# Faradaic charge and energy floor for writing a metal filament

## Premises and conventions

An electrochemical metallisation cell has an anode of metal M, an electrolyte film and an inert cathode. A write forms a filament of M through the film.

1. The filament is a dense cylinder of radius $r$ and length $L$. Its atom count is volume divided by $\Omega$, the volume per atom.
2. Before the write, film and cathode hold no metallic M. Dissolved ions $\mathrm{M}^{z+}$ may be present.
3. Every metal atom forms by $\mathrm{M}^{z+}+z\,\mathrm{e}^-\to\mathrm{M}$, with electrons supplied through the cathode. Redissolution is the reverse reaction and returns $z$ electrons.
4. $I$ is the conduction current, positive from anode to cathode through the film. Charging of the cell capacitance is not counted.
5. $I=I_M+I_x$. Here $I_M$ is the net deposition current of M, called the ionic current, and $I_x\ge 0$ is the rest, such as electronic leakage.
6. The terminal voltage $V>0$ is constant until the write ends, at time $t_w$.

The elementary charge is $e>0$, and $z$ is the charge number of the ion.

## Step 1: atoms in the cylinder

Summing cylindrical shells of radius $s$ and thickness $ds$ gives the volume

$$
\int_0^r 2\pi s L\,ds=\pi r^2L .
$$

By premise 1,

$$
N=\frac{\pi r^2L}{\Omega}.
$$

## Step 2: charge needed

During the write, let $N_{\rm red}$ ions be reduced and $N_{\rm ox}$ atoms redissolve. At the end, $N$ atoms are in the cylinder and $N_{\rm out}\ge0$ metal atoms lie elsewhere in the film or on the cathode. Since there was no metal at the start,

$$
N_{\rm red}-N_{\rm ox}=N+N_{\rm out}.
$$

Each reduction takes $z$ electrons and each redissolution returns $z$. The net ionic charge is therefore

$$
q_M=\int_0^{t_w} I_M\,dt=ze\,(N_{\rm red}-N_{\rm ox})=ze\,(N+N_{\rm out})\ge zeN .
$$

The floor is

$$
\boxed{\,Q=zeN=\frac{ze\,\pi r^2L}{\Omega}\,},\qquad q_M\ge Q .
$$

Equality holds when $N_{\rm out}=0$, that is, when all the deposited metal is in the cylinder. Redissolution followed by redeposition cancels in the net charge.

**Molar form.** With the Avogadro constant $N_A$, the Faraday constant $F=N_Ae$ and the molar volume $V_m=N_A\Omega$,

$$
Q=\frac{zF\,\pi r^2L}{V_m}.
$$

**Other shapes.** For a cross-section $A(x)$, the same count gives $Q=(ze/\Omega)\int_0^L A(x)\,dx$. If the radius falls linearly from $r$ to $\beta r$, with $0<\beta<1$, then

$$
\int_0^L\pi r^2\left[1-(1-\beta)\frac{x}{L}\right]^2dx=\pi r^2L\,\frac{1+\beta+\beta^2}{3}.
$$

The last factor is below 1, so the tapered filament needs less charge than the cylinder of radius $r$.

## Step 3: energy at constant voltage

The total charge through the terminals is $q=\int_0^{t_w}I\,dt$. Since $V$ is constant, the energy delivered to the cell is

$$
E=\int_0^{t_w}VI\,dt=Vq .
$$

Define the ionic fraction of the whole write by

$$
f=\frac{q_M}{q}=\frac{\int_0^{t_w} I_M\,dt}{\int_0^{t_w} I\,dt}.
$$

Premise 5 gives $q\ge q_M$, and Step 2 gives $q_M>0$. Hence $0<f\le1$, and

$$
E=\frac{Vq_M}{f}\ge\frac{VQ}{f}\ge VQ .
$$

When all the deposited metal is in the cylinder, $q_M=Q$ and

$$
\boxed{\,E=\frac{VQ}{f}\,}.
$$

The floor at the given voltage is $VQ$, reached when also $f=1$. Dividing by $N$ gives the energy per filament atom, $E/N=zeV/f$.

## Step 4: which average of a varying fraction

Let the instantaneous fraction be $\varphi(t)=I_M/I$, with $I>0$. Then

$$
f=\frac{\int_0^{t_w}\varphi I\,dt}{\int_0^{t_w}I\,dt},
$$

so $f$ is the average of $\varphi$ weighted by total charge.

If $I_M>0$ throughout, the ionic charge can serve as the variable instead. From $dq=dq_M/\varphi$,

$$
\frac1f=\frac{1}{q_M}\int_0^{q_M}\frac{dq_M'}{\varphi}.
$$

The reciprocal of $f$ is thus the mean of $1/\varphi$ over deposited charge. For constant $\varphi$, both forms give $f=\varphi$.

## Step 5: a growth model that tests the result

Add these premises:

- The cylinder grows axially from the cathode at fixed radius. All deposition is on its tip.
- The remaining gap is $g(t)$, with $g(0)=L$. The write ends at $g=0$.
- The whole voltage drops across the gap. Ions flow in a column of area $\pi r^2$ with constant ionic conductivity $\sigma$.
- A constant leakage conductance $G$ lies in parallel.

**Gap closure.** The ionic current is $I_M=\pi r^2\sigma V/g$. A charge $ze$ deposits a volume $\Omega$, hence

$$
-\pi r^2\frac{dg}{dt}=\frac{\Omega}{ze}I_M
\quad\Rightarrow\quad
g\frac{dg}{dt}=-\frac{\Omega\sigma V}{ze}.
$$

Integration from $g(0)=L$ gives

$$
g^2=L^2-\frac{2\Omega\sigma V}{ze}\,t .
$$

Setting $g=0$ gives the write time

$$
t_w=\frac{zeL^2}{2\Omega\sigma V}.
$$

With $u=g/L$, the solution is $u=\sqrt{1-t/t_w}$.

**Ionic charge.** Let $G_0=\pi r^2\sigma/L$ be the initial ionic conductance. Then $I_M=G_0V/u$. Put $w=1-t/t_w$, so that $u=\sqrt w$ and $dt=-t_w\,dw$:

$$
q_M=G_0Vt_w\int_0^1\frac{dw}{\sqrt w}=2G_0Vt_w
=\frac{ze\,\pi r^2L}{\Omega}=Q .
$$

The current diverges at contact, but its time integral is finite. Conductivity and voltage cancel from the charge, in agreement with Step 2.

**Total charge.** Let $\kappa=G/G_0$ be the ratio of leakage conductance to initial ionic conductance. The leakage current is $\kappa G_0V$, so

$$
q=G_0Vt_w\int_0^1\left(\frac1{\sqrt w}+\kappa\right)dw
=G_0Vt_w(2+\kappa)=Q\left(1+\frac{\kappa}{2}\right).
$$

Therefore

$$
f=\frac{1}{1+\kappa/2},\qquad E=VQ\left(1+\frac{\kappa}{2}\right).
$$

**Check through Step 4.** The instantaneous fraction is

$$
\varphi=\frac{1/u}{1/u+\kappa}=\frac1{1+\kappa u}.
$$

Equal steps of gap correspond to equal steps of deposited charge, so

$$
\frac1f=\int_0^1(1+\kappa u)\,du=1+\frac{\kappa}{2}.
$$

**The time average is a different quantity.** From $t=t_w(1-u^2)$, the weight in time is $2u\,du$. For $\kappa>0$,

$$
\langle\varphi\rangle_t=\int_0^1\frac{2u\,du}{1+\kappa u}
=\frac{2}{\kappa}-\frac{2\ln(1+\kappa)}{\kappa^2}.
$$

Both $\varphi$ and $I=G_0V(1/u+\kappa)$ rise as the gap closes. For any two different times $t,t'$, the product $[\varphi(t)-\varphi(t')][I(t)-I(t')]$ is then positive. Integrating it over both times gives

$$
2t_w\int_0^{t_w}\varphi I\,dt-2\int_0^{t_w}\varphi\,dt\int_0^{t_w}I\,dt>0 .
$$

Division by $2t_w\int_0^{t_w} I\,dt$ yields $f>\langle\varphi\rangle_t$. Putting the time average in place of $f$ thus overstates the energy in this model.

Step 5 is illustrated by the write energy in units of the floor $VQ$, plotted against $\kappa$ at fixed $V$ and $Q$, once with $f$ and once with $\langle\varphi\rangle_t$ in its place. The correct energy rises linearly from the floor, while the time average gives a higher curve whose distance from the line grows with $\kappa$ over the plotted range.

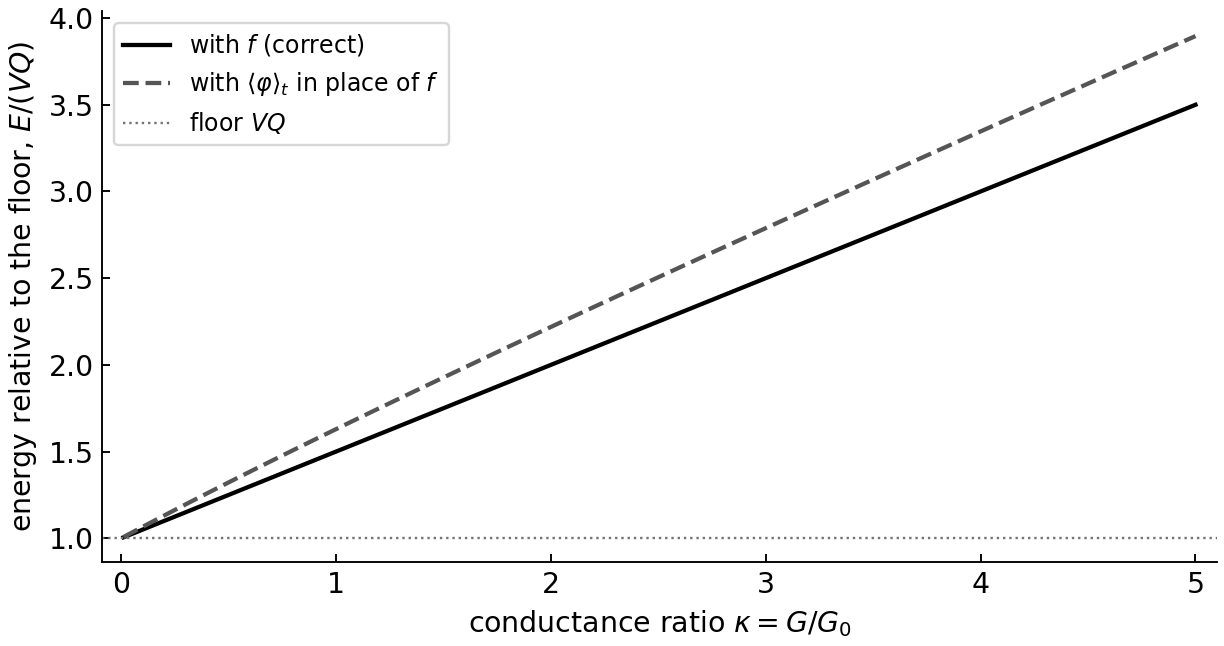

## Numerical illustration: silver filament through GeS₂

Take a silver cylinder of radius 5 nm through a GeS₂ film of thickness 50 nm, written at 0.5 V. The cell is represented by the growth model with three assumed parameters:

- assumed atomic volume $\Omega=$ 0.017 nm³;
- assumed charge number $z=$ 1;
- assumed conductance ratio $\kappa=$ 2.

The results belong to this model and are not measured properties of silver or GeS₂.

**Atoms and charge.**

$N=\pi r^2L/\Omega=$ 2.31 × 10⁵

$Q=zeN=$ 3.70 × 10⁻¹⁴ C

**Energy floor.** With $f=1$,

$VQ=$ 1.85 × 10⁻¹⁴ J

**Energy with leakage.** The instantaneous ionic fraction starts at $1/(1+\kappa)=$ 0.333 and tends to 1 at contact. The fraction for the whole write is

$f=1/(1+\kappa/2)=$ 0.500

and the energy delivered is

$E=VQ/f=$ 3.70 × 10⁻¹⁴ J

This is 1 eV per filament atom.

**Effect of the wrong average.** The time average is $\langle\varphi\rangle_t=$ 0.451. Used in place of $f$, it would multiply the calculated energy by 1.11.